# Endurance of a ferroelectric transistor limited by opposing trapped charge

A ferroelectric field-effect transistor stores a bit as one of two threshold voltages. Their separation is the memory window $M$. Let the two stored states differ by $\Delta P$ in polarisation and by $\Delta Q$ in a trapped interface charge that opposes it, and let $\Delta Q$ grow with the number $N$ of write cycles as $BN^a$. This page derives the window,

$$M=\frac{d_f\,(\Delta P-\Delta Q)}{\varepsilon_0\varepsilon_f},$$

and the cycle count at which it has fallen to a required minimum $M_{\min}$,

$$N_{\mathrm{end}}=\left[\frac{\Delta P-\varepsilon_0\varepsilon_f M_{\min}/d_f}{B}\right]^{1/a}.$$

Here $d_f$ and $\varepsilon_f$ are the thickness and the background relative permittivity of the ferroelectric. Both formulas refer to an *unclipped* window, meaning that holding and reading a state leave its polarisation unchanged. Step 5 turns this requirement into an inequality.

## Stack and conventions

The device is an n-channel transistor on a p-type body. The coordinate $x$ points from the gate into the semiconductor.

| Region | Position | Relative permittivity |
|---|---|---|
| Metal gate | $x<0$ | not needed |
| Ferroelectric | $0<x<d_f$ | $\varepsilon_f$ |
| Interlayer | $d_f<x<d_f+d_i$ | $\varepsilon_i$ |
| Semiconductor | $x>d_f+d_i$ | $\varepsilon_s$ |

Fields, displacements and the polarisation $P$ count as positive when they point along $+x$, towards the channel. Sheet charges are per unit area and carry their sign, so trapped electrons give $Q<0$. Units are SI, $q>0$ is the elementary charge and $T$ is the temperature. The capacitances per area of the two insulating layers are

$$C_f=\frac{\varepsilon_0\varepsilon_f}{d_f},\qquad C_i=\frac{\varepsilon_0\varepsilon_i}{d_i}.$$

The gate voltage $V_G$ is measured from the body contact. The constant $V_{FB}$ is the flat-band voltage that the stack would have with $P=0$ and $Q=0$. The two stored states are labelled L (low threshold) and H (high threshold).

## Premises

1. **Geometry.** The stack is laterally uniform and is treated by one-dimensional electrostatics. The gate is an ideal conductor.
2. **Ferroelectric.** Its displacement is $D_f=\varepsilon_0\varepsilon_fE_f+P$, where $E_f$ is the field and $P$ is the uniform switchable polarisation. The constant $\varepsilon_f$ describes the non-switching response. $P$ keeps its value as long as $|E_f|$ stays below a coercive field $E_c$.
3. **Interlayer and traps.** The interlayer is a linear dielectric. The trapped charge is a sheet $Q$ at $x=d_f$. The insulators and their boundary with the semiconductor hold no other free charge.
4. **Semiconductor.** The body is thick and uniformly doped with fully ionised acceptors of density $N_A$. Its carriers are in equilibrium and obey Boltzmann statistics. Source and drain are at the body potential.
5. **Writing.** One cycle writes each state once. The writes leave polarisations $P_L$ and $P_H$, with $P_L>P_H$, which do not depend on $N$. They leave trapped charges $Q_L(N)$ and $Q_H(N)$.
6. **Holding and reading.** A state is held at $V_G=V_{FB}$. It is read by moving $V_G$ monotonically from there to its threshold. During both operations $Q$ is constant and $|E_f|<E_c$.
7. **Growth law.** For a fixed write waveform, $Q_H-Q_L=BN^a$ with constants $B>0$ and $a>0$. The count $N$ is treated as a continuous variable.
8. **Failure.** The cell fails when its window drops below a prescribed value $M_{\min}>0$.

## Step 1. Fields and gate voltage

Let $D$ be the displacement just inside the semiconductor. By Gauss's law, the displacement is constant across a layer without free charge and jumps by the free sheet charge at a boundary. Premise 3 puts no sheet at the semiconductor surface, so the displacement in the interlayer is also $D$:

$$\varepsilon_0\varepsilon_iE_i=D. \tag{1}$$

At $x=d_f$ the displacement jumps by $Q$:

$$D-(\varepsilon_0\varepsilon_fE_f+P)=Q.$$

Solving for the field in the ferroelectric gives

$$E_f=\frac{D-\sigma}{\varepsilon_0\varepsilon_f},\qquad \sigma\equiv P+Q. \tag{2}$$

The polarisation and the trapped charge enter through their sum $\sigma$. The reason is that a uniform $P$ places a bound charge $+P$ on the plane $x=d_f$, which is the plane that carries $Q$.

Let $\psi_s$ be the potential of the semiconductor surface relative to the neutral bulk. The voltage in excess of $V_{FB}$ is the sum of the drops across the three regions:

$$V_G-V_{FB}=\psi_s+E_id_i+E_fd_f.$$

Inserting (1) and (2),

$$V_G=V_{FB}+\psi_s+\frac{D}{C_i}+\frac{D-\sigma}{C_f}. \tag{3}$$

To close this equation we need the relation between $D$ and $\psi_s$, which the semiconductor supplies.

## Step 2. The semiconductor

Let $p_0$ and $n_0$ be the bulk hole and electron densities. Neutrality gives $p_0-n_0=N_A$, and the law of mass action gives $p_0n_0=n_i^2$, where $n_i$ is the intrinsic density. With the reduced potential $u=q\psi/k_BT$, the local densities are $p_0e^{-u}$ and $n_0e^{u}$. Poisson's equation is then

$$\varepsilon_0\varepsilon_s\frac{d^2\psi}{dx^2}=q\left[p_0\,(1-e^{-u})+n_0\,(e^{u}-1)\right].$$

Multiply by $d\psi/dx$ and integrate from the bulk, where $\psi$ and its slope vanish:

$$\frac{\varepsilon_0\varepsilon_s}{2}\left(\frac{d\psi}{dx}\right)^2=k_BT\,G(u),$$

$$G(u)=p_0\,(e^{-u}+u-1)+n_0\,(e^{u}-u-1).$$

The potential decays towards zero in the bulk, so the surface displacement $D=-\varepsilon_0\varepsilon_s\,d\psi/dx$ has the sign of $\psi_s$. With $u_s=q\psi_s/k_BT$,

$$D=\operatorname{sgn}(u_s)\sqrt{2\varepsilon_0\varepsilon_sk_BT\,G(u_s)}. \tag{4}$$

The derivative $G'(u)=p_0(1-e^{-u})+n_0(e^u-1)$ has the sign of $u$, so $D$ increases strictly with $\psi_s$. At fixed $\sigma$, the right side of (3) therefore increases strictly with $\psi_s$ as well. Each gate voltage corresponds to one surface potential, and both $D$ and $E_f$ rise with $V_G$.

We define **threshold** as the point where the electron density at the surface equals the hole density in the bulk, $n_0e^{u_s}=p_0$. The surface potential there is

$$\psi_T=\frac{k_BT}{q}\ln\frac{p_0}{n_0}=\frac{2k_BT}{q}\operatorname{arsinh}\frac{N_A}{2n_i}. \tag{5}$$

The second form follows by writing $p_0=n_ie^{w}$ and $n_0=n_ie^{-w}$, so that $N_A=2n_i\sinh w$.

At threshold $p_0e^{-u_s}=n_0$ and $n_0e^{u_s}=p_0$. The terms of $G$ that are not proportional to $u_s$ then cancel, leaving $G=(p_0-n_0)u_s=N_Au_s$. Equation (4) gives the displacement at threshold:

$$D_T=\sqrt{2\varepsilon_0\varepsilon_s\,qN_A\psi_T}. \tag{6}$$

Neither (5) nor (6) contains $P$ or $Q$. The semiconductor is thus in the same condition at the threshold of either state, at any cycle count.

## Step 3. Threshold voltage

Setting $\psi_s=\psi_T$ and $D=D_T$ in (3) gives

$$V_T=V_0-\frac{P+Q}{C_f}, \tag{7}$$

with the state-independent part

$$V_0=V_{FB}+\psi_T+D_T\left(\frac{1}{C_i}+\frac{1}{C_f}\right). \tag{8}$$

A polarisation pointing towards the channel ($P>0$) lowers the threshold. Trapped electrons ($Q<0$) raise it. Premise 6 allows us to use in (7) the values of $P$ and $Q$ left by the write.

## Step 4. The memory window

Define the window and the two state differences by

$$M=V_{T,H}-V_{T,L},\qquad \Delta P=P_L-P_H,\qquad \Delta Q=Q_H-Q_L.$$

The order of the indices in $\Delta Q$ is the reverse of that in $\Delta P$. With this convention, $\Delta Q>0$ means that the state with the more positive polarisation holds the more negative trapped charge. This is the meaning of *opposing* charge. For symmetric states $P_L=-P_H$, the difference $\Delta P$ is twice the polarisation of one state.

Write (7) for each state and subtract. The term $V_0$ cancels:

$$M=\frac{(P_L+Q_L)-(P_H+Q_H)}{C_f}=\frac{d_f\,(\Delta P-\Delta Q)}{\varepsilon_0\varepsilon_f}. \tag{9}$$

The doping, the flat-band voltage and the interlayer capacitance are all contained in $V_0$. At given $\Delta P$ and $\Delta Q$ they have no effect on the window.

The average of the two thresholds is

$$V_{\mathrm{mid}}=V_0-\frac{P_L+P_H+Q_L+Q_H}{2C_f}. \tag{10}$$

A charge $Q_c$ added to both states moves $V_{\mathrm{mid}}$ by $-Q_c/C_f$ and drops out of (9). The quantity that closes the window is therefore the part of the trapped charge that changes with the stored state.

## Step 5. When the window is unclipped

Premise 6 requires $|E_f|<E_c$ throughout holding and reading. We derive one necessary and one sufficient condition for this.

**Necessary condition.** Let $E_{f,L}$ and $E_{f,H}$ be the fields in the ferroelectric at the two thresholds. By (2) they are $(D_T-\sigma_L)/\varepsilon_0\varepsilon_f$ and $(D_T-\sigma_H)/\varepsilon_0\varepsilon_f$. Comparison with (9) shows that

$$M=d_f\,(E_{f,H}-E_{f,L}).$$

Each field is smaller than $E_c$ in magnitude, so

$$M<2E_cd_f,\qquad\text{that is,}\qquad \Delta P-\Delta Q<2\varepsilon_0\varepsilon_fE_c. \tag{11}$$

If (9) returns a value of $2E_cd_f$ or more, at least one state reaches the coercive field by the time it is read, and premise 6 is violated. We call such a window clipped.

**Sufficient condition.** At the holding voltage $V_G=V_{FB}$, equation (3) becomes

$$\psi_s+D\left(\frac{1}{C_i}+\frac{1}{C_f}\right)=\frac{\sigma}{C_f}.$$

Since $\psi_s$ and $D$ have the same sign, both have the sign of $\sigma$, and $|D|\le|\sigma|$. Hence $D$ lies between $0$ and $\sigma$, which gives $|D-\sigma|\le|\sigma|$ during holding. At threshold, $|D_T-\sigma|\le|\sigma|+D_T$.

During the read, $D$ moves monotonically between these two values (Step 2), so $|D-\sigma|$ is largest at one of the two ends. By (2), the field stays below $E_c$ if

$$|P+Q|+D_T<\varepsilon_0\varepsilon_fE_c \tag{12}$$

holds for both states. If the charge of a state changes monotonically with $N$, then $|P+Q|$ is largest at the first or the last cycle of any interval. It is then enough to check (12) at those two counts.

## Step 6. A trap model that gives the growth law

Premise 7 can be obtained from the following model of trap generation. The interface contains independent precursor sites. A site with rate constant $\kappa$ survives $N$ cycles with probability $e^{-\kappa N}$ and otherwise has become a trap. The number of sites per area with rate constants in $d\kappa$ is $A\kappa^{-1-a}\,d\kappa$ for all $\kappa>0$, with $A>0$ and $0<a<1$.

Each trap holds one electron after an L write and is neutral after an H write. Then $Q_H=0$ and $Q_L=-\Delta Q$, with

$$\Delta Q=qA\int_0^\infty\kappa^{-1-a}\left(1-e^{-\kappa N}\right)d\kappa.$$

The integrand behaves as $N\kappa^{-a}$ at small $\kappa$ and as $\kappa^{-1-a}$ at large $\kappa$, so the integral converges for $0<a<1$. The substitution $y=\kappa N$ takes out a factor $N^a$. Integration by parts, in which both boundary terms vanish, gives the remaining integral:

$$\int_0^\infty y^{-1-a}\left(1-e^{-y}\right)dy=\frac1a\int_0^\infty y^{-a}e^{-y}\,dy=\frac{\Gamma(1-a)}{a}.$$

Therefore

$$\Delta Q=BN^a,\qquad B=\frac{qA\,\Gamma(1-a)}{a}. \tag{13}$$

The coefficient $B$ is a charge per area and equals $\Delta Q$ at $N=1$. The next step uses the form $BN^a$ and none of the other features of this model, so it holds for any $a>0$.

## Step 7. Cycles to failure

Insert premise 7 into (9):

$$M(N)=M_0-\frac{B}{C_f}N^a,\qquad M_0=\frac{\Delta P}{C_f}. \tag{14}$$

Here $M_0$ is the window of the uncycled cell. For $N>0$ the slope $dM/dN=-aBN^{a-1}/C_f$ is negative, and the expression decreases without bound. If $M_0>M_{\min}$, it therefore crosses $M_{\min}$ once. If $M_0<M_{\min}$, the cell fails premise 8 before any cycling.

At the crossing, $C_fM_{\min}=\Delta P-BN_{\mathrm{end}}^a$. The opposing charge has then reached the critical value

$$Q^*=\Delta P-\frac{\varepsilon_0\varepsilon_fM_{\min}}{d_f}. \tag{15}$$

Of the polarisation difference $\Delta P$, an amount $C_fM_{\min}$ must remain uncompensated to produce the required window, and $Q^*$ is the remainder. Dividing $BN_{\mathrm{end}}^a=Q^*$ by $B$ and taking the power $1/a$ gives the result:

$$\boxed{N_{\mathrm{end}}=\left[\frac{\Delta P-\varepsilon_0\varepsilon_fM_{\min}/d_f}{B}\right]^{1/a}} \tag{16}$$

It holds under premises 1 to 8 with $M_0>M_{\min}$. The last whole cycle count with $M\ge M_{\min}$ is the integer part of $N_{\mathrm{end}}$.

## Consequences

**Sensitivity.** Take the logarithm, $\ln N_{\mathrm{end}}=(\ln Q^*-\ln B)/a$, and use $Q^*=C_f(M_0-M_{\min})$. Differentiating with respect to one parameter of (16), with the others fixed, gives:

| Parameter $X$ | $\partial\ln N_{\mathrm{end}}/\partial\ln X$ |
|---|---|
| $B$ | $-1/a$ |
| $\Delta P$ | $M_0/[a(M_0-M_{\min})]$ |
| $d_f$ | $M_{\min}/[a(M_0-M_{\min})]$ |
| $\varepsilon_f$ or $M_{\min}$ | $-M_{\min}/[a(M_0-M_{\min})]$ |
| $a$ | $-\ln N_{\mathrm{end}}$ |

The interlayer does not appear in (16). Within the premises, any influence it has on endurance acts through the values of $\Delta P$, $B$ and $a$.

**A ceiling on the endurance.** Applied at $N=0$, condition (11) gives $\Delta P<2\varepsilon_0\varepsilon_fE_c$. Since (16) increases with $\Delta P$, a cell that is unclipped from the start obeys

$$N_{\mathrm{end}}<\left[\frac{\varepsilon_0\varepsilon_f\,(2E_c-M_{\min}/d_f)}{B}\right]^{1/a}. \tag{17}$$

**Charge present before cycling.** Suppose premise 7 is replaced by $\Delta Q=\Delta Q_0+BN^a$ with a constant $\Delta Q_0$. Equation (9) depends on the difference $\Delta P-\Delta Q$, so (14) to (16) hold with $\Delta P$ replaced by $\Delta P-\Delta Q_0$. The bound (11) at $N=0$ then restricts this uncompensated part.

**Finding $a$ and $B$ from windows.** By (14), the loss $M_0-M(N)$ is a straight line of slope $a$ against $N$ on logarithmic axes. The initial window and two windows $M_1$ and $M_2$, taken at different positive counts $N_1$ and $N_2$, determine both constants:

$$a=\frac{\ln[(M_0-M_2)/(M_0-M_1)]}{\ln(N_2/N_1)},\qquad B=\frac{C_f\,(M_0-M_1)}{N_1^{\,a}}. \tag{18}$$

## Numerical illustration: Si-doped HfO₂ on a SiON interlayer

Consider a model transistor with a Si-doped HfO₂ ferroelectric, a SiON interlayer and a p-type silicon body. The temperature is 300 K and the required window is $M_{\min}$ = 0.8 V.

For silicon we use two compiled values: the band gap $E_g$ = 1.12 eV (listed by Wing 2021) and the static dielectric constant $\varepsilon_s$ = 11.7 (Ioffe Institute). The parameters in the following table are assumed, so the results describe the model and are not measured properties of these materials.

| Assumed parameter | Value |
|---|---|
| Ferroelectric thickness $d_f$ | 10 nm |
| Background permittivity $\varepsilon_f$ | 30 |
| Coercive field $E_c$ | 1 MV/cm |
| Written polarisation $P_L=-P_H$ | 2 µC/cm² |
| Interlayer thickness $d_i$ | 1 nm |
| Interlayer permittivity $\varepsilon_i$ | 5 |
| Acceptor density $N_A$ | 10¹⁷ cm⁻³ |
| Geometric mean $N_b$ of the two band-edge effective densities of states | 2 × 10¹⁹ cm⁻³ |
| Growth coefficient $B$ | 0.05 µC/cm² |
| Growth exponent $a$ | 0.3 |

The traps are those of Step 6, so $Q_H=0$ and $Q_L=-BN^a$.

**Stack and threshold.** The capacitances are $C_f$ = 2.66 µF/cm² and $C_i$ = 4.43 µF/cm². Boltzmann statistics give $n_i=N_b\exp(-E_g/2k_BT)$ = 7.8 × 10⁹ cm⁻³. Equations (5), (6) and (8) then yield $\psi_T$ = 0.846 V, $D_T$ = 0.168 µC/cm² and $V_0-V_{FB}$ = 0.947 V.

**Initial window.** With $\Delta P$ = 4 µC/cm², equation (14) gives $M_0$ = 1.51 V. This exceeds $M_{\min}$ and lies below the bound $2E_cd_f$ = 2 V of (11).

**Endurance.** The required window takes up $C_fM_{\min}$ = 2.13 µC/cm². By (15) the critical charge is $Q^*$ = 1.87 µC/cm², which corresponds to 1.17 × 10¹³ trapped electrons per cm². The ratio $Q^*/B$ is 37.5, and (16) gives

**$N_{\mathrm{end}}$ = 1.77 × 10⁵ cycles.**

Because $Q_H=0$, the high threshold stays at $V_{T,H}-V_{FB}$ = 1.70 V. The window closes through the rise of the low threshold:

| $N$ | $\Delta Q$ (µC/cm²) | $V_{T,L}-V_{FB}$ (V) | $M$ (V) |
|---|---|---|---|
| 0 | 0 | 0.19 | 1.51 |
| 100 | 0.20 | 0.27 | 1.43 |
| 1000 | 0.40 | 0.34 | 1.36 |
| 10000 | 0.79 | 0.49 | 1.21 |
| 1.77 × 10⁵ | 1.87 | 0.90 | 0.80 |

Over this life the midpoint (10) rises by $Q^*/2C_f$ = 0.353 V.

**Check that the window is unclipped.** In state H, $\sigma$ keeps the value −2 µC/cm². In state L it falls monotonically from 2 µC/cm² to 0.125 µC/cm². The largest value of the left side of (12) is therefore 2.17 µC/cm². This is below $\varepsilon_0\varepsilon_fE_c$ = 2.66 µC/cm², so the field condition of premise 6 holds for both states up to $N_{\mathrm{end}}$.

The cycle count $N$ runs along a logarithmic axis in the plot of the window (14), drawn for $\Delta P$ = 4 µC/cm² and for one larger and one smaller value, with $B$ = 0.05 µC/cm², $a$ = 0.3 and $C_f$ held fixed. Each curve meets $M_{\min}$ = 0.8 V at its own $N_{\mathrm{end}}$, the middle one after 1.77 × 10⁵ cycles. A change in $\Delta P$ only shifts the curve vertically, but because the opposing charge grows so slowly with $N$, a modest shift changes the endurance severalfold.

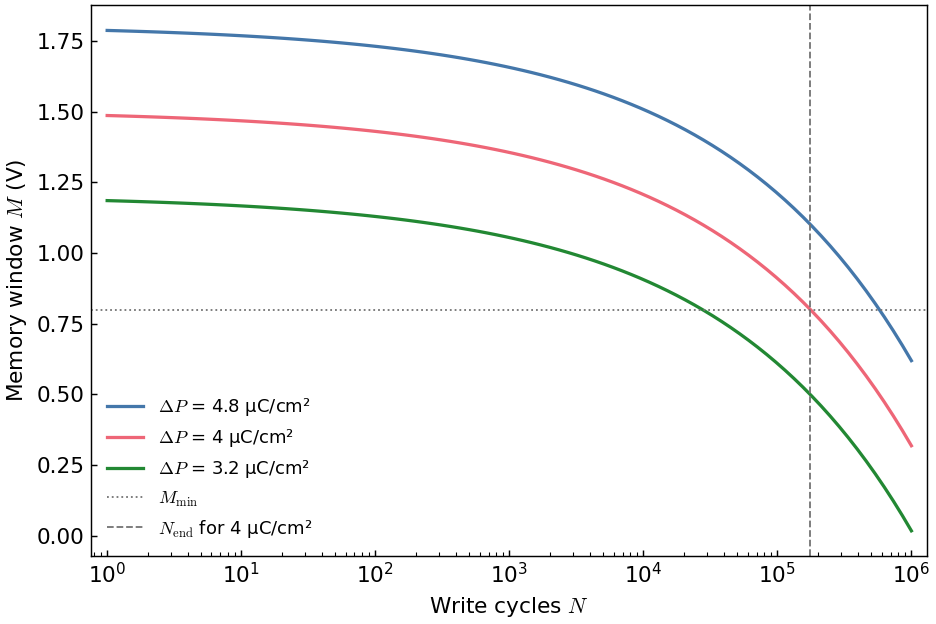

**Dependence on the parameters.** The logarithmic sensitivity of $N_{\mathrm{end}}$ is 7.11 for $\Delta P$ and 3.78 for $d_f$. Halving $B$ multiplies the endurance by $2^{1/a}$ = 10.1. Raising $\Delta P$ with the other parameters fixed, while keeping the cell unclipped from the start, cannot carry the endurance beyond the ceiling (17), which is 1.03 × 10⁶ cycles.